\section{Gardner sampling limit for charge-pump loop stability}

A charge-pump loop that corrects its oscillator once per reference cycle is a sampled system. For a second-order loop with a series $RC$ filter, and for the detector defined below, small errors decay if and only if
\begin{equation}
\omega_n^2<\frac{\omega_{\mathrm{ref}}^2}{\pi(\omega_{\mathrm{ref}}\tau+\pi)},\qquad \tau=RC>0 .
\label{eq:limit}
\end{equation}
This page derives the limit twice, first from a map over one cycle and then from an aliased frequency response. It applies the result to a model ring-oscillator loop with a 50~MHz reference.

\subsection{Model and conventions}

The reference has constant angular frequency $\omega_{\mathrm{ref}}$ and period $T=2\pi/\omega_{\mathrm{ref}}$. The oscillator gain is $K$ in rad\,s$^{-1}$\,V$^{-1}$, the feedback divider ratio is $N$, and the divided phase is treated as a continuous variable. The phase error $\theta_k$ is the reference phase minus the divided oscillator phase at $t=kT$, in radians.

At each reference edge the detector latches $\theta_k$. The pump then drives a current of magnitude $I_{\mathrm p}$, with the sign of $\theta_k$, for the time $|\theta_k|/\omega_{\mathrm{ref}}$. The delivered charge is therefore
\begin{equation}
q_k=\frac{I_{\mathrm p}\theta_k}{\omega_{\mathrm{ref}}}=\frac{I_{\mathrm p}T}{2\pi}\theta_k .
\label{eq:charge}
\end{equation}
The filter is $R$ in series with $C$ from the control node to ground. It has no leakage, and the oscillator draws no current from it. Let $v_k$ be the deviation of the capacitor voltage from its locked value just before pulse $k$. Positive control voltage raises the oscillator frequency. The natural frequency is defined by
\begin{equation}
\omega_n^2=\frac{K I_{\mathrm p}}{2\pi N C}.
\label{eq:wn}
\end{equation}
``Small errors'' means first order in $\theta_k$ and $v_k$. Two dimensionless numbers carry the calculation:
\begin{equation}
a=\omega_n^2T\tau,\qquad b=\omega_n^2T^2 .
\label{eq:ab}
\end{equation}
Both are positive.

If the pump is replaced by its cycle average, the loop has the characteristic equation $s^2+\omega_n^2\tau s+\omega_n^2=0$. All its coefficients are positive, so both roots have negative real parts for every positive $\omega_n$ and $\tau$. The averaged model therefore has no upper limit on $\omega_n$, and the bound in (\ref{eq:limit}) comes from sampling.

\subsection{Derivation 1: the map over one reference cycle}

\textbf{Step 1: integrate the control voltage.} Take $\theta_k>0$ and write $w=\theta_kT/(2\pi)$ for the pulse width. During the pulse the control-voltage deviation is $v_k+I_{\mathrm p}R+I_{\mathrm p}t/C$. After the pulse it is $v_k+I_{\mathrm p}w/C$. The extra divided phase gained during the cycle is
\begin{equation}
\Delta_k=\frac{K}{N}\left[v_kT+I_{\mathrm p}Rw+\frac{I_{\mathrm p}wT}{C}-\frac{I_{\mathrm p}w^2}{2C}\right].
\label{eq:gain}
\end{equation}
The last term is second order in $\theta_k$ and drops out of the small-error map. For $\theta_k<0$ the current and the charge change sign, and the first-order terms have the same form with signed $w$. One linear map thus covers both signs.

\textbf{Step 2: write the two updates.} Define the scaled capacitor state $u_k=KTv_k/N$, which is the divided phase that $v_k$ alone adds in one period. The capacitor voltage changes by $q_k/C$, so (\ref{eq:charge}) and (\ref{eq:wn}) give
\begin{equation}
u_{k+1}=u_k+b\,\theta_k .
\label{eq:u}
\end{equation}
The reference phase and the locked divided phase both advance by $2\pi$ per cycle. The error therefore falls by $\Delta_k$. In (\ref{eq:gain}) the resistor term equals $a\theta_k$ and the capacitor-charge term equals $b\theta_k$, so
\begin{equation}
\theta_{k+1}=(1-a-b)\theta_k-u_k .
\label{eq:theta}
\end{equation}
In matrix form,
\begin{equation}
\begin{pmatrix}\theta_{k+1}\\u_{k+1}\end{pmatrix}
=M\begin{pmatrix}\theta_k\\u_k\end{pmatrix},\qquad
M=\begin{pmatrix}1-a-b&-1\\ b&1\end{pmatrix}.
\label{eq:matrix}
\end{equation}

\textbf{Step 3: find the characteristic polynomial.} The trace of $M$ is $2-a-b$. Its determinant is $(1-a-b)+b=1-a$. Hence
\begin{equation}
P(\lambda)=\lambda^2-(2-a-b)\lambda+1-a .
\label{eq:poly}
\end{equation}
All errors decay if and only if both roots of $P$ satisfy $|\lambda|<1$.

\textbf{Step 4: locate the roots.} The values of $P$ at the two real points of the unit circle are
\begin{equation}
P(1)=b,\qquad P(-1)=4-2a-b .
\label{eq:ends}
\end{equation}
The first is positive. Suppose that the second is positive too.
\begin{itemize}
\item If the roots are a complex pair, then $|\lambda|^2=1-a<1$, and both lie inside the circle.
\item If the roots are real, positive values at $\lambda=1$ and $\lambda=-1$ place both roots on the same side of each point. Both then lie in $(-1,1)$, or both exceed $1$, or both are below $-1$. The last two cases need a product above $1$, but the product is $1-a<1$. Both roots therefore lie in $(-1,1)$.
\end{itemize}
Conversely, if $P(-1)<0$, a real root lies below $-1$, because $P(\lambda)\to+\infty$ as $\lambda\to-\infty$. If $P(-1)=0$, one root equals $-1$, and its error component alternates in sign without decay. Stability is thus equivalent to
\begin{equation}
2a+b<4 .
\label{eq:abound}
\end{equation}

\textbf{Step 5: restore the frequencies.} Insert (\ref{eq:ab}) and $T=2\pi/\omega_{\mathrm{ref}}$:
\begin{equation}
\omega_n^2\left(\frac{4\pi\tau}{\omega_{\mathrm{ref}}}+\frac{4\pi^2}{\omega_{\mathrm{ref}}^2}\right)<4 .
\label{eq:restore}
\end{equation}
Multiplication by $\omega_{\mathrm{ref}}^2/4$ and division by $\pi(\omega_{\mathrm{ref}}\tau+\pi)$ give (\ref{eq:limit}).

\subsection{Derivation 2: the aliased frequency response}

This route does not form the matrix. It follows the effect of each pulse on all later samples and asks which frequencies the sampler folds together.

\textbf{Step 1: response to one pulse.} To first order, a pulse acts as a charge impulse $q_k$ at $t=kT$. The impulse through $R$ gives an immediate phase step $KRq_k/N$. The charge left on $C$ gives a frequency step $Kq_k/(NC)$. At a time $t>0$ after the pulse, the divided phase has therefore gained $h(t)\theta_k$, with
\begin{equation}
h(t)=\omega_n^2T(\tau+t),\qquad t>0,
\label{eq:h}
\end{equation}
and $h(t)=0$ for $t<0$. A sample is latched before its own pulse acts, so superposition gives
\begin{equation}
\theta_n+\sum_{k=0}^{n-1}h\bigl((n-k)T\bigr)\theta_k=\theta_0-n u_0 .
\label{eq:conv}
\end{equation}
Here $u_0=KTv_0/N$ is the phase drift per cycle caused by the initial capacitor voltage.

\textbf{Step 2: identify the loop roots.} With $\Theta(z)=\sum_{n\ge0}\theta_nz^{-n}$, equation (\ref{eq:conv}) becomes
\begin{equation}
\Theta(z)=\frac{1}{1+G(z)}\left[\frac{\theta_0z}{z-1}-\frac{u_0z}{(z-1)^2}\right],\qquad
G(z)=\sum_{m=1}^{\infty}h(mT)z^{-m}.
\label{eq:transform}
\end{equation}
The sum converges for $|z|>1$ and continues to a rational function with a double pole at $z=1$. That double pole cancels the poles of the bracket. What remains are the zeros of $1+G$. A start with $u_0=0$ and $\theta_0\ne0$ excites every such zero other than $z=0$, since $z=1$ is not a zero. Small errors thus decay if and only if all zeros of $1+G$ lie inside the unit circle.

\textbf{Step 3: fold the continuous response.} The Laplace transform of (\ref{eq:h}) is $H(s)=\omega_n^2T(\tau/s+1/s^2)$. For $\mathrm{Re}\,s>0$ and $z=e^{sT}$, Poisson summation applies to $h(t)e^{-st}$ if the jump at $t=0$ counts with its midpoint value $h(0^+)/2$. The latched sample counts no value there, so the midpoint must be subtracted:
\begin{equation}
G=\frac1T\sum_{m=-\infty}^{\infty}H(s+jm\omega_{\mathrm{ref}})-\frac{\omega_n^2T\tau}{2}.
\label{eq:poisson}
\end{equation}
The sum is taken with symmetric limits. The partial-fraction expansions of $\coth$ and $1/\sinh^2$ evaluate it:
\begin{equation}
G=\frac{b}{4\sinh^2(sT/2)}+\frac a2\left[\coth\frac{sT}{2}-1\right].
\label{eq:coth}
\end{equation}
Both sides continue analytically to the imaginary $s$ axis away from the poles. With $s=j\Omega$ and $y=\Omega T/2$,
\begin{equation}
G=-\frac{b}{4\sin^2y}-\frac a2-j\frac a2\cot y,\qquad 0<y<\pi .
\label{eq:circle}
\end{equation}

\textbf{Step 4: count the roots outside the circle.} Equation (\ref{eq:circle}) describes a parabola that opens to the left. It crosses the real axis once, at $y=\pi/2$, which is half the reference frequency. The crossing point is
\begin{equation}
G_{1/2}=-\left(\frac b4+\frac a2\right).
\label{eq:vertex}
\end{equation}
Traverse the unit circle counterclockwise and bypass $z=1$ on a small outer arc $z=1+\varepsilon e^{j\psi}$, with $\psi$ from $-\pi/2$ to $\pi/2$. There $G\approx(b/\varepsilon^2)e^{-2j\psi}$, so the image is a large clockwise arc that closes the parabola on the right.

The contour contains both poles of $1+G$. Since $G\to0$ as $z\to\infty$, $1+G$ has two zeros in total. If its image winds $W$ times counterclockwise around the origin, the argument principle gives $W+2$ zeros inside and $-W$ outside. Winding of $1+G$ around the origin equals winding of $G$ around $-1$.
\begin{itemize}
\item If $G_{1/2}>-1$, the point $-1$ lies in the region to the left of the parabola, outside the closed curve. Then $W=0$ and no zero lies outside.
\item If $G_{1/2}<-1$, the closed curve encircles $-1$ once clockwise. Then $W=-1$ and one zero lies outside.
\item If $G_{1/2}=-1$, the zero is at $z=-1$ and its component does not decay.
\end{itemize}

\textbf{Step 5: state the limit.} Stability requires $G_{1/2}>-1$. Written with the folded terms separate, this is
\begin{equation}
\frac{\pi^2\omega_n^2}{\omega_{\mathrm{ref}}^2}+\frac{\pi\omega_n^2\tau}{\omega_{\mathrm{ref}}}<1 .
\label{eq:folded}
\end{equation}
The first term is the sum over all aliases of the capacitor path. The second is the midpoint correction of the resistor path, whose aliases cancel in pairs at half the reference frequency. Solving for $\omega_n^2$ gives (\ref{eq:limit}) again.

\subsection{A wideband ring-oscillator loop}

Consider a model loop with a 50~MHz reference. Its assumed parameters are $\tau=$ 100~ns, $R=$ 2~k$\Omega$, $N=$ 32, an oscillator gain $K/2\pi=$ 1~GHz/V and a pump current of 0.2~mA. The product $\omega_{\mathrm{ref}}\tau$ is 31.4. Equation (\ref{eq:limit}) then requires
\begin{equation}
\frac{\omega_n}{2\pi}<\frac{1}{2\pi}\frac{\omega_{\mathrm{ref}}}{\sqrt{\pi(\omega_{\mathrm{ref}}\tau+\pi)}},
\label{eq:fn}
\end{equation}
which is 4.80~MHz. From (\ref{eq:wn}), with $C=\tau/R$, the corresponding pump current is 1.45~mA. The chosen current gives $\omega_n/2\pi=$ 1.78~MHz, below the limit. Its roots form a complex pair of magnitude $\sqrt{1-a}=$ 0.866, the factor by which the error envelope shrinks per cycle.

The natural frequency $\omega_n/2\pi$ at the stability limit is plotted against the filter time constant $\tau$, with the reference held at 50 MHz. It stays close to its $\tau\to0$ value of 15.9 MHz for the shortest time constants and falls steadily as $\tau$ grows. The chosen loop, at $\tau=$ 100 ns, lies below the curve and is therefore stable.

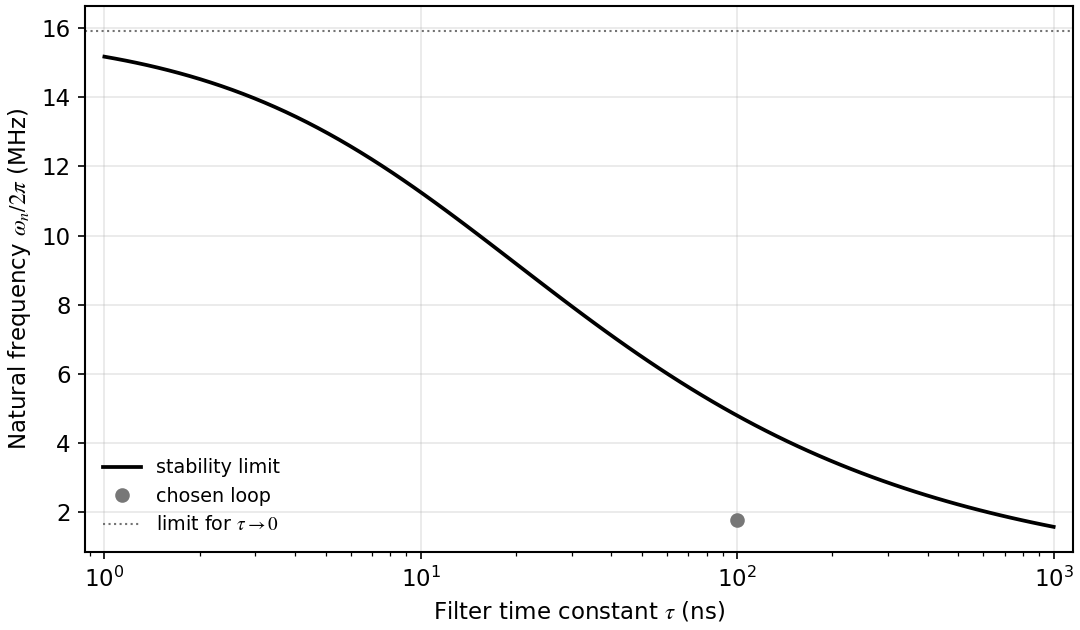

The table varies $\omega_n^2$ through the pump current while $\tau$ stays fixed. The lower root crosses $-1$ at the limit.

\begin{center}
\begin{tabular}{ccc}
$\omega_n^2$ / limit & lower root & upper root\\
\hline
0.9 & −0.780 & 0.816\\
1 & −1 & 0.818\\
1.1 & −1.22 & 0.820
\end{tabular}
\end{center}

For design at fixed damping, define $\zeta=\omega_n\tau/2$ from the averaged characteristic equation. Substituting $\tau=2\zeta/\omega_n$ in (\ref{eq:folded}) gives a quadratic inequality in $\omega_n/\omega_{\mathrm{ref}}$, with the solution
\begin{equation}
\frac{\omega_n}{\omega_{\mathrm{ref}}}<\frac{\sqrt{1+\zeta^2}-\zeta}{\pi}.
\label{eq:zeta}
\end{equation}
At $\zeta=1$ and the same reference, the limit on $\omega_n/2\pi$ is 6.59~MHz. Here $\tau$ changes with $\omega_n$, so this number belongs to a different filter from the one in the table.

\subsection{What each route assumes}

\textbf{Both routes} assume a constant reference, a linear oscillator, equal up and down currents, a leakage-free series $RC$ filter, no loop delay, and errors kept to first order. Both also assume that the pulse width is latched at the reference edge.

The latch matters. Suppose instead that the feedback edge ends the pulse. For $\theta_k>0$, the resistor step raises the divided frequency to $\omega_{\mathrm{ref}}(1+a)$ while the pulse lasts, so to first order the width becomes
\begin{equation}
w=\frac{\theta_k}{\omega_{\mathrm{ref}}(1+a)} .
\label{eq:selfended}
\end{equation}
The width is then 0.800 of the latched value at the chosen current, and 0.355 of it at the limit. Such a detector has a different small-error map, and neither derivation proves (\ref{eq:limit}) for it.

\textbf{Derivation 1} further assumes that two numbers, $\theta_k$ and $u_k$, fix the whole future of the loop. This holds because the filter has one capacitor and the oscillator adds one integration. The route then needs the roots of one real quadratic.

\textbf{Derivation 2} further assumes that the responses to separate pulses add and depend on elapsed time alone. It needs Poisson summation with the midpoint rule at the jump, and the argument principle with the double pole at $z=1$ bypassed. Omitting the midpoint correction would remove the $\tau$ term from (\ref{eq:folded}).